# The three-particle trion Hamiltonian and its effective-mass limit

## Conventions and claim

**Student:** The Bethe–Salpeter equation couples one electron to one hole. Why should a second electron not call for a new kernel?

**Lecturer:** We shall derive the trion matrix twice and collect the premises under which it does not. Take an insulator with filled valence states $v$, empty conduction states $c$ and quasiparticle energies $\epsilon$. Each label includes band, wave vector and spin. For the statically screened interaction $W$, symmetric in its arguments, write

$$W_{pq,rs}=\iint dx\,dx'\,\phi_p^*(x)\phi_q^*(x')\,W(x,x')\,\phi_r(x)\phi_s(x'),$$

where $x$ includes spin, so that $W_{pq,rs}=W_{qp,sr}$. The bare Coulomb interaction $V$ has elements of the same form. The electron–hole kernel is

$$K_{vc,v'c'}=V_{cv',vc'}-W_{cv',c'v}.\tag{1}$$

Fix an order of the conduction states. The claim is that in the basis $|vc_1c_2\rangle$ with $c_1<c_2$ the trion Hamiltonian is

$$H_{vc_1c_2,v'c_1'c_2'}=M_{vc_1c_2,v'c_1'c_2'}-M_{vc_1c_2,v'c_2'c_1'},\tag{2}$$

$$\begin{aligned}M_{vc_1c_2,v'c_1'c_2'}={}&(\epsilon_{c_1}+\epsilon_{c_2}-\epsilon_v)\,\delta_{vv'}\delta_{c_1c_1'}\delta_{c_2c_2'}\\&+K_{vc_1,v'c_1'}\delta_{c_2c_2'}+K_{vc_2,v'c_2'}\delta_{c_1c_1'}+W_{c_1c_2,c_1'c_2'}\delta_{vv'}.\end{aligned}\tag{3}$$

**Student:** So $W$ between the electrons is antisymmetrised. Do the two kernels escape that?

**Lecturer:** They do not. The subtraction produces terms such as $-K_{vc_1,v'c_2'}\delta_{c_2c_1'}$, in which one electron is scattered past the other in the ordering. It leaves the quasiparticle energies unchanged, because $c_1=c_2'$ together with $c_2=c_1'$ contradicts the ordering.

For the effective-mass limit we add band premises. In $d$ dimensions there are one conduction band and one valence band, isotropic and parabolic, with masses $m_e$ and $m_h$ and extrema at a common wave vector. Overlaps of the periodic parts of Bloch functions within a band are set to one, $W$ depends on distance alone, and the $V$ term of (1) is dropped. The electrons form a spin singlet, so their spatial function is symmetric. The total momentum is zero, and energies are counted from two electrons and a hole at the band edges.

With the reduced mass $\mu=m_em_h/(m_e+m_h)$ and a background dielectric constant $\kappa$, the units of length and energy in that limit are

$$a_X=\frac{4\pi\varepsilon_0\kappa\hbar^2}{\mu e^2},\qquad \mathrm{Ry}_X=\frac{\hbar^2}{2\mu a_X^2}.$$

In these units $W$ is called $w$, and the Coulomb form is $w=2/r$.

## First route: operator algebra and real space

**Student:** Start with the signs in (1). Where do they come from?

**Lecturer:** From normal ordering. Write the interaction as $\tfrac12\sum V_{pq,rs}\hat f_p^\dagger\hat f_q^\dagger\hat f_s\hat f_r$ and introduce electrons $\hat e_c=\hat f_c$ and holes $\hat h_v=\hat f_v^\dagger$. The terms that scatter an electron and a hole are

$$V_{cv',c'v}\,\hat f_c^\dagger\hat f_{v'}^\dagger\hat f_v\hat f_{c'}+V_{cv',vc'}\,\hat f_c^\dagger\hat f_{v'}^\dagger\hat f_{c'}\hat f_v,$$

each of which occurs twice and cancels the factor $\tfrac12$. Since $\hat f_{v'}^\dagger\hat f_v=\delta_{vv'}-\hat h_v^\dagger\hat h_{v'}$, the first becomes attractive. The second needs one more interchange and keeps a plus sign. The contractions go into the one-particle energies.

Now define the model. Use quasiparticle energies, replace $V$ by $W$ in the direct electron–hole term and between like particles, and discard terms that change the number of pairs. The hole–hole term annihilates a state with one hole, which leaves

$$\begin{aligned}\hat H={}&\sum\epsilon_c\,\hat e_c^\dagger\hat e_c-\sum\epsilon_v\,\hat h_v^\dagger\hat h_v+\sum K_{vc,v'c'}\,\hat e_c^\dagger\hat e_{c'}\hat h_v^\dagger\hat h_{v'}\\&+\tfrac12\sum W_{c_1c_2,c_1'c_2'}\,\hat e_{c_1}^\dagger\hat e_{c_2}^\dagger\hat e_{c_2'}\hat e_{c_1'}.\end{aligned}\tag{4}$$

**Student:** That contains $K$ once. You promised it twice.

**Lecturer:** Apply it to $|vc_1c_2\rangle=\hat e_{c_1}^\dagger\hat e_{c_2}^\dagger\hat h_v^\dagger|0\rangle$, where $|0\rangle$ has no electrons or holes. The commutator $[\hat e_c^\dagger\hat e_{c'},\hat e_p^\dagger]=\delta_{c'p}\hat e_c^\dagger$ replaces each electron in turn. The two annihilators of the last term can remove the electrons in two ways, which contribute equally by the symmetry of $W$. Hence

$$\begin{aligned}\hat H|v'c_1'c_2'\rangle={}&(\epsilon_{c_1'}+\epsilon_{c_2'}-\epsilon_{v'})|v'c_1'c_2'\rangle+\sum_{vc}K_{vc,v'c_1'}|vcc_2'\rangle\\&+\sum_{vc}K_{vc,v'c_2'}|vc_1'c\rangle+\sum_{pq}W_{pq,c_1'c_2'}|v'pq\rangle,\end{aligned}$$

with unrestricted sums. Project with

$$\langle vc_1c_2|v'pq\rangle=\delta_{vv'}(\delta_{c_1p}\delta_{c_2q}-\delta_{c_1q}\delta_{c_2p}).$$

The first product of deltas gives $M$ and the second its exchanged partner. That is (2).

**Student:** I see no hydrogen ion in that matrix.

**Lecturer:** Under the band premises, (4) describes particles of masses $m_e$ and $m_h$ whose densities interact through $W$. The envelope function of electrons at $\mathbf x_1,\mathbf x_2$ and a hole at $\mathbf x_h$ therefore has the kinetic operator

$$-\frac{\hbar^2}{2m_e}\left(\nabla_{x_1}^2+\nabla_{x_2}^2\right)-\frac{\hbar^2}{2m_h}\nabla_{x_h}^2.$$

At zero total momentum it depends on $\mathbf r_i=\mathbf x_i-\mathbf x_h$, so $\nabla_{x_i}=\nabla_i$ and $\nabla_{x_h}=-\nabla_1-\nabla_2$. Expanding the square and passing to exciton units gives

$$H_{\rm eff}=-\nabla_1^2-\nabla_2^2-2\eta\,\nabla_1\!\cdot\!\nabla_2-w(r_1)-w(r_2)+w(r_{12}),\tag{5}$$

with $\eta=\mu/m_h$ and $r_{12}=|\mathbf r_1-\mathbf r_2|$. For $d=3$ and $w=2/r$ this is the H⁻ problem. The term in $\eta$ is the mass polarisation, the cross term of the hole's kinetic energy.

**Student:** The exciton is neutral. Show me that it holds another electron.

**Lecturer:** Take the Chandrasekhar function

$$\psi\propto e^{-ar_1-br_2}+e^{-br_1-ar_2}.$$

Let $\varphi_a\propto e^{-ar}$ be a normalised orbital and $n_s\propto e^{-sr}$ a density of unit weight. Normalisation gives

$$\varphi_a\varphi_b=S\,n_{a+b},\qquad S=\left(\frac{2\sqrt{ab}}{a+b}\right)^{d}.$$

Because $\nabla\varphi_a\cdot\nabla\varphi_b=ab\,\varphi_a\varphi_b$, the kinetic element is $abS$. The mass polarisation factorises into integrals $\int\varphi_a\nabla\varphi_b$, which vanish by parity. Define

$$U(s)=\int n_s\,w,\qquad C(s,t)=\iint n_s(r_1)\,w(r_{12})\,n_t(r_2).$$

Adding the direct and exchanged terms and dividing by the norm gives

$$E(a,b)=\frac{a^2+b^2-U(2a)-U(2b)+C(2a,2b)+S^2\left[2ab-2U(a+b)+C(a+b,a+b)\right]}{1+S^2}.\tag{6}$$

For the three-dimensional Coulomb case, $n_s=s^3e^{-sr}/8\pi$ and $U(s)=s$. By Gauss's law the cloud $n_t$ produces the potential energy $(2/r)[1-(1+tr/2)e^{-tr}]$. Its average over $n_s$ is

$$C(s,t)=s-\frac{s^3}{(s+t)^2}-\frac{s^3t}{(s+t)^3}=\frac{st\,(s^2+3st+t^2)}{(s+t)^3}.\tag{7}$$

The nodeless function $e^{-r}$ solves the exciton problem with energy $-1$. An exciton and a free electron, both at rest, thus set the threshold at $-1$.

**Student:** Why two exponents? The electrons are identical.

**Lecturer:** The symmetrisation takes care of that. With $a=b$, (6) becomes $2a^2-11a/4$, whose minimum −0.945 lies above the threshold. With the trial values $a$ = 1.039 and $b$ = 0.283 it gives $E$ = −1.02661. By the variational principle the lowest eigenvalue lies at or below this, so the trion is bound by at least 0.0266 $\mathrm{Ry}_X$. Since $\eta$ is absent from (6), this bound holds for every mass ratio.

The exponent $b$ of the outer electron is varied in the figure, which shows the energy (6) for the three-dimensional Coulomb case at fixed $a$ = 1.039. Around $b$ = 0.283, where one orbital is much wider than the other, the curve dips below the threshold $-1$. As $b$ grows towards $a$ it rises above the threshold, and even the best choice of equal exponents, with energy −0.945, fails to bind.

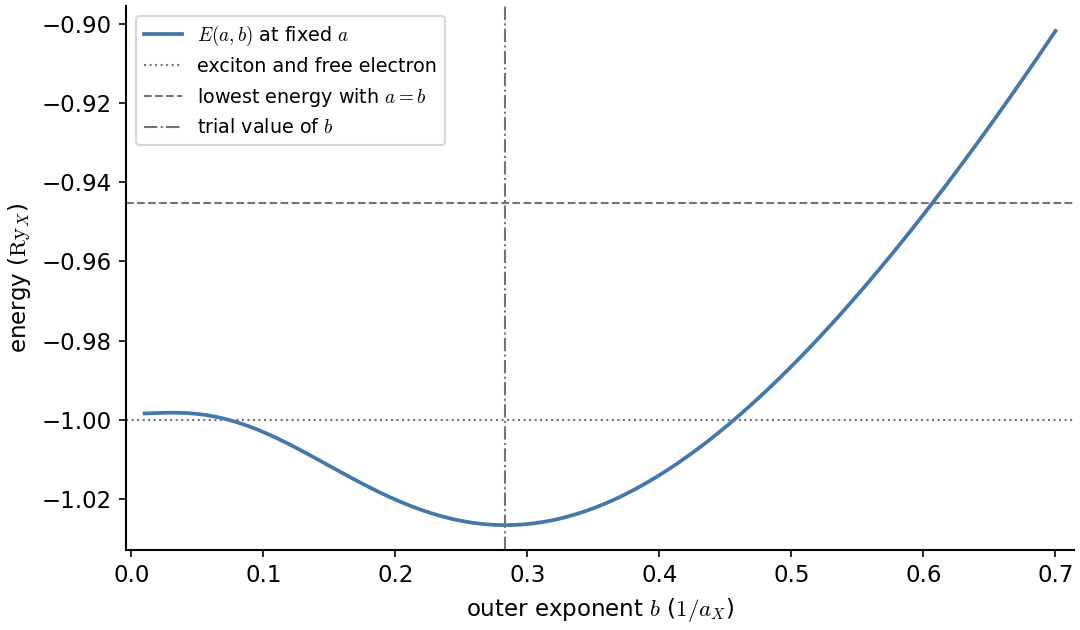

## Second route: Green's functions and momentum space

**Student:** You screened one term of (1) by hand and left the other bare. Can you do without postulating (4)?

**Lecturer:** Start from the one-particle Green's function $G$, with $\hbar=1$ and numbers standing for space, spin and time. The Hartree potential is $V_H(1)=-i\int d2\,V(1,2)G(2,2^+)$, and the $GW$ self-energy is $\Sigma(1,2)=iG(1,2)W(1,2)$. The Bethe–Salpeter kernel is $i\,\delta(V_H+\Sigma)/\delta G$. At fixed $W$, the Hartree part gives $+V$, joining the points where a pair annihilates and reappears. The self-energy gives $-W$, joining the electron line to the hole line. For static $W$ these are the two terms of (1). Between two electron lines, the same screened interaction is a rung $+W$.

Now consider the propagator of two electrons and a hole. Give each line a sharp quasiparticle energy and unit weight, so that it carries the phase $e^{-i\epsilon_ct}$ for an electron or $e^{+i\epsilon_vt}$ for a hole. Keep the diagrams in which all three particles move forward in time and interact through pair rungs. Each rung is then one term of

$$\Gamma=K_1+K_2+W_{12},$$

where $K_i$ joins the hole to electron $i$ and $W_{12}$ joins the electrons.

**Student:** A rung touches two lines while the third runs past. Why should the sum close with a single frequency?

**Lecturer:** The third line can be cut at the time of the rung, because $e^{-i\epsilon(t+t')}=e^{-i\epsilon t}e^{-i\epsilon t'}$. Instantaneous rungs can be ordered in time, and between successive rungs the three lines carry $e^{-iDt}$, where $D$ is diagonal with entries $\epsilon_{c_1}+\epsilon_{c_2}-\epsilon_v$. The diagrams with $n$ rungs add up to

$$(-i)^{n+1}\int_{0<t_1<\dots<t_n<t}dt_1\cdots dt_n\;e^{-iD(t-t_n)}\,\Gamma\cdots\Gamma\,e^{-iDt_1}.$$

This is a convolution. For $\operatorname{Im}\omega>0$ each interval transforms into

$$R_0(\omega)=-i\int_0^\infty dt\,e^{i(\omega-D)t}=(\omega-D)^{-1},$$

so the term of order $n$ is $R_0(\Gamma R_0)^n$. In a finite basis the geometric series converges for large $\operatorname{Im}\omega$ and continues analytically to

$$R=R_0+R_0\Gamma R=(\omega-D-\Gamma)^{-1}.$$

The matrix $D+\Gamma$ is $M$ of (3).

**Student:** Your lines are labelled. That resolvent has poles for states that violate the Pauli principle.

**Lecturer:** Each diagram has a partner with the electron ends interchanged and the opposite sign. If $P$ swaps the electron labels, the full propagator is $G_3=R(1-P)$. The swap interchanges $K_1$ and $K_2$ and preserves $D$ and $W_{12}$, so it commutes with $M$. The factor $1-P$ therefore removes the poles of the symmetric states.

Applying $(1-P)/\sqrt2$ to the labelled states with $c_1<c_2$ gives an orthonormal basis of the antisymmetric subspace. Since $(1-P)^2=2(1-P)$, the elements of $M$ in this basis are those of $M(1-P)$ between labelled states, which is (2). In the same way the elements of $R$ are those of $G_3$. Thus $G_3=(\omega-H)^{-1}$, and its poles are the eigenvalues of $H$.

**Student:** And where is the mass polarisation, if you never introduce coordinates?

**Lecturer:** In momentum conservation. Count wave vectors from the band extrema. If the electrons carry $\mathbf k_1$ and $\mathbf k_2$, the hole carries $-\mathbf k_1-\mathbf k_2$. In exciton units,

$$D=\frac{\mu}{m_e}(k_1^2+k_2^2)+\frac{\mu}{m_h}|\mathbf k_1+\mathbf k_2|^2=k_1^2+k_2^2+2\eta\,\mathbf k_1\!\cdot\!\mathbf k_2.$$

Under the band premises each rung transfers a momentum $\mathbf q$ with amplitude $\mp\tilde w(q)$, where $\tilde w$ is the Fourier transform of $w$. With $\int_q=\int d^dq/(2\pi)^d$, the amplitude $A$ at a pole obeys

$$(D-E)A(\mathbf k_1,\mathbf k_2)=\int_q\tilde w(q)\left[A(\mathbf k_1-\mathbf q,\mathbf k_2)+A(\mathbf k_1,\mathbf k_2-\mathbf q)-A(\mathbf k_1-\mathbf q,\mathbf k_2+\mathbf q)\right].$$

This is the Fourier transform of the eigenvalue equation of (5).

The transformed Chandrasekhar function is even in each momentum separately, so $\mathbf k_1\cdot\mathbf k_2$ averages to zero. Parseval's theorem preserves the overlap $S$ and the kinetic element $abS$. Each convolution turns a product of orbitals into the form factor

$$\tilde n_s(q)=(1+q^2/s^2)^{-(d+1)/2}.$$

The Rayleigh quotient therefore has the form (6), with

$$U(s)=\int_q\tilde w\,\tilde n_s,\qquad C(s,t)=\int_q\tilde w\,\tilde n_s\tilde n_t.\tag{8}$$

In three dimensions $\tilde w=8\pi/q^2$, and $\int_q\tilde w$ becomes $(4/\pi)\int_0^\infty dq$. The first integral gives $U=s$. For the second, differentiate

$$\int_0^\infty\frac{dq}{(q^2+s^2)(q^2+t^2)}=\frac{\pi}{2st(s+t)}$$

with respect to $s^2$ and $t^2$. This gives

$$C=\frac{s^3t^3}{2}\,\partial_s\partial_t\frac{1}{st(s+t)}=\frac{st\,(s^2+3st+t^2)}{(s+t)^3},$$

which is (7). The same trial exponents then yield the same bound, 0.0266 $\mathrm{Ry}_X$.

## The monolayer

**Student:** That number used three dimensions and $2/r$. I cannot carry it over to a monolayer such as MoS₂.

**Lecturer:** You can carry over (5), (6) and (8). Model the layer as a sheet of zero thickness between media of dielectric constant $\kappa$, with a sheet polarisation equal to $\varepsilon_0\chi$ times the in-plane field. A charge $e$ in the sheet creates a potential with Fourier components $\Phi(q)e^{-q|z|}$. Gauss's law reads $2\varepsilon_0\kappa q\Phi=e-\varepsilon_0\chi q^2\Phi$. Solving for $e\Phi$ gives the Rytova–Keldysh interaction, which in exciton units is

$$\tilde w(q)=\frac{4\pi}{q(1+\rho q)},\qquad\rho=\frac{r_0}{a_X},\qquad r_0=\frac{\chi}{2\kappa}.$$

Then (8) becomes

$$C(s,t)=2\int_0^\infty\frac{\tilde n_s\tilde n_t}{1+\rho q}\,dq,$$

and the substitution $q=s\tan\theta$ gives, with $\beta=\rho s$,

$$U(s)=2s\left[\frac{1-\beta}{1+\beta^2}+\frac{\beta^2\left(\operatorname{arsinh}\beta+\operatorname{arsinh}\beta^{-1}\right)}{(1+\beta^2)^{3/2}}\right].$$

At $\rho=0$ we have $U=2s$, and the exciton ground state is $e^{-2r}$ with energy $-4$. The trial values $a$ = 2.18 and $b$ = 0.58 give $E$ = −4.307. The two-dimensional Coulomb trion is thus bound by at least 0.307 $\mathrm{Ry}_X$.

For a screened model layer, assume $m_e$ = 0.5 and $m_h$ = 0.5 free-electron masses, $\kappa$ = 1 and $r_0$ = 4 nm. The results belong to this model and are not material data for MoS₂. The units are $a_X$ = 0.212 nm and $\mathrm{Ry}_X$ = 3.40 eV, and $\rho$ = 18.9. The trial values $a$ = 0.21 and $b$ = 0.085 give a trion energy of -584.1 meV. The orbital $\varphi_a$ gives an exciton energy $a^2-U(2a)$ equal to -557.9 meV, which lies 26.2 meV higher.

**Student:** But now you have subtracted two upper bounds.

**Lecturer:** Yes, so the difference is an estimate and carries no inequality. Improve the exciton with five orbitals of exponents $a_j=a(3/2)^j$, $j=0,\dots,4$. Their overlaps $S_{ij}$ follow from the formula for $S$, and their Hamiltonian matrix is $S_{ij}[a_ia_j-U(a_i+a_j)]$. The lowest generalised eigenvalue is -570.0 meV, and the difference shrinks to 14.1 meV. A guaranteed binding energy requires the exciton energy itself or a lower bound on it, which we had in the two Coulomb cases.

## What each route assumes

**Student:** Then what does the agreement of the two routes prove?

**Lecturer:** That (2) follows from either of two sets of premises. The first route assumes the Hamiltonian (4): a filled valence band as vacuum, quasiparticle energies, two-body interactions with the screening assigned by hand, and conserved numbers of electrons and holes. The states with two electrons and one hole then form an invariant subspace, and the anticommutators supply every sign.

The second route assumes sharp quasiparticle lines of unit weight, the $GW$ kernel with $\delta W/\delta G$ omitted, static rungs, and forward propagation, which is the Tamm–Dancoff condition. It also omits irreducible kernels that join all three lines. In return it derives the assignment of screening in (1): the exchange term is bare because it comes from the Hartree potential.

**Student:** So the absence of a new kernel was a premise both times.

**Lecturer:** It was. It enters as the two-body form of (4) in the first route and as the pair form of $\Gamma$ in the second. Likewise, conserving the number of pairs corresponds to forward propagation, and using a Hamiltonian with an instantaneous interaction corresponds to the static rungs that let us order the diagrams in time.

Both routes need the band premises to reach (5), and both use the same trial function and the variational principle to bound its lowest eigenvalue by (6). The binding of at least 0.0266 $\mathrm{Ry}_X$ needs, in addition, three dimensions and the Coulomb interaction. In the Rytova–Keldysh layer, (6) bounds the total trion energy as a function of $r_0/a_X$.